Ring-polymer isomorphism and the size of the free ring

1. Premises and conventions

(a) A nonrelativistic particle of mass m moves in d dimensions. Its Hamiltonian is H = K + V, with K = p²/(2m) and a potential V(x) that depends on position alone.

(b) V is continuous and bounded below, and ∫ exp(−βV) dx is finite. The free particle, V = 0, does not meet the last condition and is treated per unit volume in section 5.

(c) The ensemble is canonical: β = 1/(k_B T) and Z = Tr exp(−βH).

(d) Where several particles occur they are distinguishable: the trace runs over all product states, without symmetrisation.

Positions and momenta are vectors with d components, x² means x·x, and dx is the d-dimensional volume element. Integrals extend over all space. States are normalised by

  ⟨x|x′⟩ = δ(x − x′),  ⟨x|p⟩ = (2πħ)^(−d/2) exp(i p·x/ħ).

Define a thermal length ℓ and the thermal de Broglie wavelength λ by

  ℓ² = βħ²/m,  λ = √(2π) ℓ.  (1)

Write the normalised Gaussian with variance s per component as

  g_s(x) = (2πs)^(−d/2) exp(−x²/(2s)).  (2)

Its second moment is ∫ x² g_s(x) dx = d·s, and g_ℓ²(0) = λ^(−d).

One identity for Gaussians is needed. Completing the square in y gives

  y²/s + (x − y)²/t = x²/(s + t) + [y − s x/(s + t)]²/r,  r = st/(s + t).

Since st = (s + t)r, the prefactors match as well, and

  g_s(y) g_t(x − y) = g_(s+t)(x) g_r(y − s x/(s + t)).  (3)

The last factor integrates to 1 over y. Hence variances add under convolution:

  ∫ g_s(y) g_t(x − y) dy = g_(s+t)(x).  (4)

2. Slicing the Boltzmann operator

Choose a positive integer P, the number of slices, and put τ = β/P. H commutes with itself, so

  exp(−βH) = [exp(−τH)]^P.

K and V do not commute in general, so exp(−τH) does not factorise into a kinetic and a potential part. Introduce the symmetric product

  ρ_τ = exp(−τV/2) exp(−τK) exp(−τV/2).  (5)

Multiply the three power series, keeping the order of the operators. The term in τ is −τ(V/2 + K + V/2). In the term in τ², V² has the coefficient 1/8 + 1/4 + 1/8 = 1/2, and K², KV and VK have the coefficient 1/2 each. As a formal series,

  ρ_τ = 1 − τ(K + V) + (τ²/2)(K² + KV + VK + V²) + O(τ³).

The bracket in the τ² term is H². Thus ρ_τ and exp(−τH) agree through second order in τ.

Define the P-slice partition function as the trace of P such factors. Under premises (a) and (b) the Trotter product formula holds for the trace:

  Z_P = Tr (ρ_τ)^P,  Z_P → Z as P → ∞.  (6)

3. The matrix element of one slice

K is diagonal in momentum. Insert a complete set of momentum states and write Δ = x − x′:

  ⟨x|exp(−τK)|x′⟩ = (2πħ)^(−d) ∫ exp[−τp²/(2m) + i p·Δ/ħ] dp.

Complete the square in the exponent:

  −τp²/(2m) + i p·Δ/ħ = −(τ/(2m)) [p − i mΔ/(τħ)]² − mΔ²/(2τħ²).

The integrand is an entire function of each component of p and decays as the real part goes to ±∞. By Cauchy's theorem the imaginary shift can be dropped, and each component contributes √(2πm/τ). Therefore

  ⟨x|exp(−τK)|x′⟩ = [m/(2πτħ²)]^(d/2) exp[−mΔ²/(2τħ²)] = g_σ(Δ),  (7)

with the variance per slice

  σ = τħ²/m = ℓ²/P.

V is diagonal in position, so the two outer factors of (5) act on ⟨x| and |x′⟩ as numbers:

  ⟨x|ρ_τ|x′⟩ = exp[−τV(x)/2] g_σ(x − x′) exp[−τV(x′)/2].  (8)

4. The ring polymer

Take the trace in (6) in the position basis, with integration variable x_0. Between each two neighbouring factors ρ_τ insert 1 = ∫ |x_k⟩⟨x_k| dx_k, for k = 1, …, P − 1. The trace returns to its starting point, so x_P = x_0; indices are read modulo P from here on. With Dx = dx_0 … dx_(P−1), and with sums and products over k running from 0 to P − 1,

  Z_P = ∫ Dx Π_k ⟨x_k|ρ_τ|x_(k+1)⟩.

Insert (8). Each point x_k occurs in two neighbouring matrix elements and collects exp[−τV(x_k)/2] from each. So

  Z_P = ∫ Dx Π_k g_σ(x_k − x_(k+1)) exp[−τV(x_k)].  (9)

Writing out the P Gaussians with τ = β/P gives the first result:

  Z_P = [mP/(2πβħ²)]^(dP/2) ∫ Dx exp(−S),

  S = Σ_k [ mP (x_k − x_(k+1))²/(2βħ²) + βV(x_k)/P ].  (10)

Put S = βU. Then

  U = U_spr + (1/P) Σ_k V(x_k),

  U_spr = (κ/2) Σ_k (x_k − x_(k+1))²,  κ = mP/(βħ)².  (11)

U is the potential energy of a closed chain of P beads. Neighbouring beads are joined by harmonic springs of stiffness κ and zero rest length, and each bead feels the potential V/P.

The prefactor of (10) has a classical reading too. Give each bead a momentum p_k and a mass m′. The classical partition function of P labelled beads at the same β is

  (2πħ)^(−dP) ∫ Dp Dx exp[−β(Σ_k p_k²/(2m′) + U)] = [m′/(2πβħ²)]^(dP/2) ∫ Dx exp(−βU).

For m′ = mP this equals (10). This is the ring-polymer isomorphism: Z_P is the partition function of a classical ring of P beads, and its limit for P → ∞ is the partition function of the quantum particle. Another choice of m′ multiplies the integral by a constant and leaves averages over positions unchanged.

The case P = 1. The spring term vanishes because x_1 = x_0, and

  Z_1 = λ^(−d) ∫ exp(−βV(x)) dx,

the classical partition function of the particle.

Finiteness. The exponential is convex, so

  exp[−(β/P) Σ_k V(x_k)] ≤ (1/P) Σ_k exp[−βV(x_k)].

Use this in (9). In the k-th term integrate over all beads except x_k by (4); the P Gaussians combine to g_(Pσ)(0) = λ^(−d). Each of the P terms then gives Z_1/P. Hence Z_P ≤ Z_1, which is finite by (b). The weight exp(−S) is thus positive and integrable. Once normalised it is a probability density on dP coordinates, which Monte Carlo methods can sample. Averages over this density are written ⟨…⟩.

Functions of position. An operator A(x) placed inside the trace acts on |x_0⟩ and multiplies the integrand of (9) by A(x_0). S is unchanged by the cyclic relabelling k → k + 1, so all beads have the same distribution:

  Tr[A (ρ_τ)^P]/Z_P = ⟨A(x_0)⟩ = ⟨(1/P) Σ_k A(x_k)⟩.  (12)

Energy. Define E_P = −∂ ln Z_P/∂β at fixed P. In (10) the prefactor varies as β^(−dP/2), the spring part of S as 1/β and the potential part as β. Differentiating the three in turn,

  E_P = dP/(2β) − ⟨U_spr⟩ + ⟨(1/P) Σ_k V(x_k)⟩.  (13)

Several particles. Take N particles with masses m_i and a potential V(x_1, …, x_N) that satisfies (b) in all dN coordinates. Their kinetic energies commute, so the matrix element (7) becomes a product of N Gaussians. By (d) each particle returns to its own starting point in the trace. With x_(i,k) the position of particle i in slice k, the same steps give one prefactor of the form in (10) per particle, and

  U = Σ_i Σ_k (κ_i/2)(x_(i,k) − x_(i,k+1))² + (1/P) Σ_k V(x_(1,k), …, x_(N,k)),

where κ_i = m_i P/(βħ)². Each particle is one ring. The potential couples beads of different rings that carry the same slice index.

5. The free ring: distance between two beads

Set V = 0. The weight in (9) becomes

  W = Π_k g_σ(x_k − x_(k+1)).

W is unchanged when all beads are shifted together. Hold x_0 fixed and integrate over the other P − 1 beads; the omitted integral over x_0 is the volume Ω. Averages of functions of the bead differences are defined with this restricted integral. They do not depend on which bead is held, because passing from differences measured from one bead to differences measured from another is a linear map with a Jacobian of modulus 1. The cyclic symmetry is therefore kept.

Applying (4) P − 1 times,

  Z_P/Ω = g_(Pσ)(0) = λ^(−d).  (14)

This is independent of P, as (5) requires: for V = 0, ρ_τ equals exp(−τH).

Now pick a bead j with 1 ≤ j ≤ P − 1 and put y = x_j − x_0. Two arcs of the ring join bead 0 to bead j, one with j links and one with P − j links. Integrate over the inner beads of each arc by (4). The arcs give g_s(y) and g_t(y), with

  s = jσ,  t = (P − j)σ,  s + t = ℓ².

Divide by the normalisation (14) and use (3) at x = 0. The probability density of y is

  g_s(y) g_t(y)/g_(s+t)(0) = g_r(y),  r = st/(s + t) = ℓ² j(P − j)/P².

The separation is Gaussian with zero mean. By the second moment of (2) and the cyclic symmetry,

  ⟨(x_(k+j) − x_k)²⟩ = dℓ² j(P − j)/P².  (15)

Both sides vanish for j = 0, so (15) holds for j = 0, …, P − 1. It is symmetric under j → P − j, which exchanges the two arcs.

For j = 1 the mean square length of a link is dℓ²(P − 1)/P². There are P links, and κ = P/(βℓ²), so

  ⟨U_spr⟩ = (κ/2) P dℓ²(P − 1)/P² = d(P − 1)/(2β).

Inserting this in (13) gives E_P = d/(2β) for every P, the thermal energy of a free particle.

6. The free ring: distance from the centroid

Define the centroid x_c, the displacements y_k from it, and the ring radius R_P:

  x_c = (1/P) Σ_k x_k,  y_k = x_k − x_c,  R_P² = ⟨(1/P) Σ_k y_k²⟩.  (16)

By the cyclic symmetry R_P² is also the mean square distance ⟨y_k²⟩ of any one bead from the centroid.

The radius can be expressed through pair distances. Since Σ_k y_k = 0,

  Σ_i Σ_k (x_i − x_k)² = Σ_i Σ_k (y_i² − 2 y_i·y_k + y_k²) = 2P Σ_k y_k²,

where i and k both run over the beads. Put i = k + j. For each j the P values of k have the same average, so

  R_P² = (1/(2P)) Σ_j ⟨(x_j − x_0)²⟩,  j = 0, …, P − 1.  (17)

Insert (15). The sums of the first two powers are Σ_j j = P(P − 1)/2 and Σ_j j² = P(P − 1)(2P − 1)/6, which give

  Σ_j j(P − j) = P(P − 1)[3P − (2P − 1)]/6 = P(P² − 1)/6.

Then R_P² = (1/(2P)) (dℓ²/P²) P(P² − 1)/6. With (1) this is the second result:

  R_P² = (dβħ²/(12m)) (1 − 1/P²).  (18)

It holds for a free particle of mass m under (a) and (c), for every P ≥ 1 and every d.

Consequences of (18):

• R_1 = 0: the classical particle is a point.

• For P → ∞ the radius tends to the finite value R_∞ = ℓ√(d/12) = λ√(d/(24π)). In three dimensions R_∞ = ℓ/2.

• R_∞ varies as 1/√(mT).

• The relative deficit 1 − R_P²/R_∞² is 1/P², whatever the mass and the temperature.

• The mean square link length dℓ²(P − 1)/P² tends to zero as P → ∞. Added beads resolve a ring of bounded radius more finely.

7. The ring in a harmonic well

To compare the free ring with a bound one, take V = mω²x²/2 with ω > 0, which satisfies (b). Put u = βħω, so that βmω² = u²/ℓ². Then (10) has

  S = (1/(2ℓ²)) [ P Σ_k (x_k − x_(k+1))² + (u²/P) Σ_k x_k² ].

The spring sum equals Σ_k x_k·(Lx)_k, where (Lx)_k = 2x_k − x_(k+1) − x_(k−1). Acting on the sequence exp(2πink/P), with i here the imaginary unit, L multiplies it by

  μ_n = 2 − 2cos(2πn/P) = 4 sin²(πn/P),  n = 0, …, P − 1.  (19)

These P sequences are independent, so the μ_n are all the eigenvalues. L is real and symmetric and therefore has a real orthonormal eigenbasis. Let q_n be the coordinates in that basis, each a vector with d components. The change of variables is orthogonal: it preserves Dx, and Σ_k x_k² = Σ_n q_n². The eigenvector with n = 0 is constant along the ring, so q_0 = √P x_c and Σ_k y_k² = Σ_(n≥1) q_n². In these coordinates

  S = Σ_n (P²μ_n + u²) q_n²/(2Pℓ²).  (20)

The modes are independent Gaussians, with ⟨q_n²⟩ = dPℓ²/(P²μ_n + u²). Writing R_P(u) for the radius (16) in the well,

  ⟨x_c²⟩ = dℓ²/u² = d/(βmω²),

  R_P²(u) = dℓ² Σ_(n≥1) 1/(P²μ_n + u²).  (21)

The centroid has the mean square displacement of a classical oscillator for every P. At u = 0 the modes with n ≥ 1 are those of the free ring, so the sum in (21) then equals (18). Each term decreases as u grows. For P ≥ 2 the ring in the well is therefore smaller than the free ring.

Partition function. Mode n contributes [2πPℓ²/(P²μ_n + u²)]^(d/2) to the integral in (10), and the prefactor supplies [P/(2πℓ²)]^(d/2) per mode. Thus

  Z_P = Π_n (μ_n + u²/P²)^(−d/2).

To evaluate the product, define θ > 0 by sinh(θ/2) = u/(2P). Then u²/P² = 2cosh θ − 2, and each factor is 2cosh θ − 2cos(2πn/P). In the factorisation z^P − 1 = Π_n [z − exp(2πin/P)] set z = exp(θ), take the squared modulus of both sides and divide by exp(Pθ). This gives

  Π_n (μ_n + u²/P²) = 4 sinh²(Pθ/2),  (22)

and so

  Z_P = [2 sinh(Pθ/2)]^(−d).  (23)

As P → ∞, θ → 0 and Pθ → u. The limit [2 sinh(u/2)]^(−d) is the d-th power of the geometric series Σ_v exp[−u(v + 1/2)] over the oscillator levels v = 0, 1, 2, …, in agreement with (6).

Radius. Differentiate the logarithm of (22) with respect to u, using dθ/du = 1/(P cosh(θ/2)):

  2u Σ_n 1/(P²μ_n + u²) = coth(Pθ/2)/cosh(θ/2).

Remove the term n = 0 of the sum, which is 1/u², and insert the rest in (21):

  R_P²(u) = dℓ² [ coth(Pθ/2)/(2u cosh(θ/2)) − 1/u² ].  (24)

For P → ∞,

  R_∞²(u) = dℓ² [ coth(u/2)/(2u) − 1/u² ].  (25)

The series coth(u/2) = 2/u + u/6 − u³/360 + … turns (25) into

  R_∞²(u) = (dℓ²/12)(1 − u²/60 + …),

which recovers the free value as u → 0.

Because Σ_k y_k = 0, the bead average of x_k² is x_c² plus the bead average of y_k². By (12), the mean square displacement of the particle from the centre of the well is then, for P → ∞,

  ⟨x²⟩ = ⟨x_c²⟩ + R_∞²(u) = (dħ/(2mω)) coth(u/2).  (26)

8. Illustration: a Li⁺ ion in LiF at 100 K

Take a ⁷Li⁺ ion as a distinguishable point particle with m = 7.015 amu, in d = 3 at T = 100 K. Two compiled values for LiF are used: the rock-salt lattice constant a = 4.028 Å (room temperature; "Compression behavior of lithium fluoride", NSF PAR) and the Debye temperature Θ_D = 732 K (Råsander 2015). Both are assumed to apply unchanged at 100 K. In the rock-salt structure the Li–F distance is a/2 = 2.01 Å.

Free ring. Equation (1) gives ℓ = 0.263 Å and λ = 0.659 Å. From (18),

  R_∞² = βħ²/(4m) = 0.0173 Å²,  R_∞ = 0.131 Å.

This radius is 6.5 % of the Li–F distance. With P = 32 the springs (11) have the stiffness κ = 3.99 eV/Å², and the root mean square link length from (15) is 0.0792 Å.

Bound ring. Model the surroundings of the ion as a fixed isotropic harmonic well, with the assumed frequency ω = k_B Θ_D/ħ. The figures for the well belong to this model. Here ħω = 63.1 meV and u = Θ_D/T = 7.32.

The table lists the radius from (18) and from (24), each with the ratio of its square to the square of its own limit for P → ∞.

  P | free: R_P (Å) | free: R_P²/R_∞² | well: R_P(u) (Å) | well: R_P²(u)/R_∞²(u)
  2 | 0.1139 | 0.750 | 0.0546 | 0.289
  4 | 0.1273 | 0.938 | 0.0813 | 0.641
  8 | 0.1305 | 0.984 | 0.0951 | 0.876
  16 | 0.1312 | 0.996 | 0.0998 | 0.965
  32 | 0.1314 | 0.999 | 0.1011 | 0.991
  ∞ | 0.1315 | 1 | 0.1016 | 1

Among the listed values of P, the deficit of the squared radius first falls below 1 % at P = 16 for the free ring and at P = 32 for the ring in the well.

In the well the centroid has a root mean square displacement of 0.0622 Å by (21), and the ion one of 0.119 Å by (26). The spread of the ring about its centroid makes up 73 % of ⟨x²⟩. The well reduces the ring radius from the free value 0.131 Å to 0.102 Å, which is 77 % of it.

The reduction of the radius by the well, from (18) to (24) and (25), is plotted against temperature for the same ion, with ħω = 63.1 meV held fixed. For P → ∞ the free and the bound ring have nearly the same radius at high temperature, but on cooling the free radius grows as 1/√T while the bound one levels off at the zero-point value √(dħ/(2mω)) = 0.119 Å. At fixed P the radius in the well passes through a maximum and falls again, so lower temperatures need more beads.

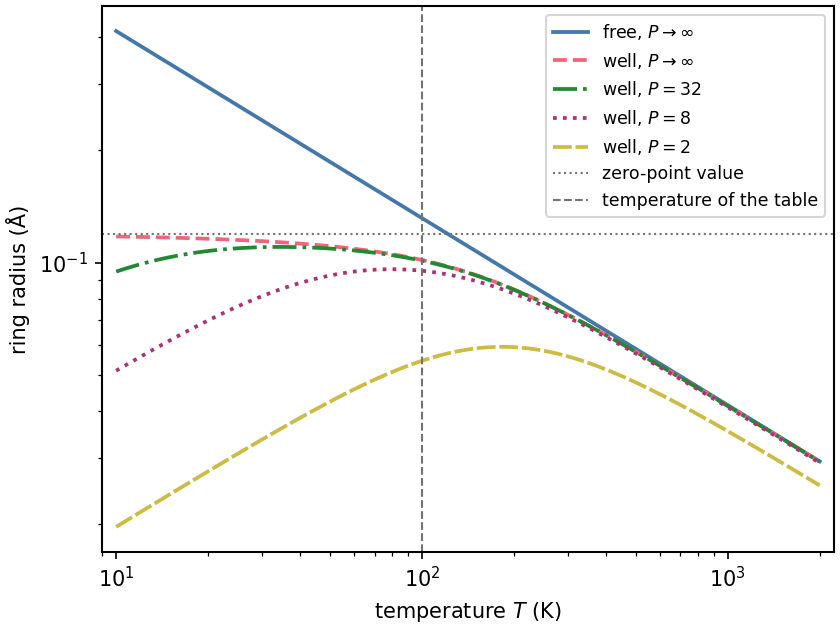

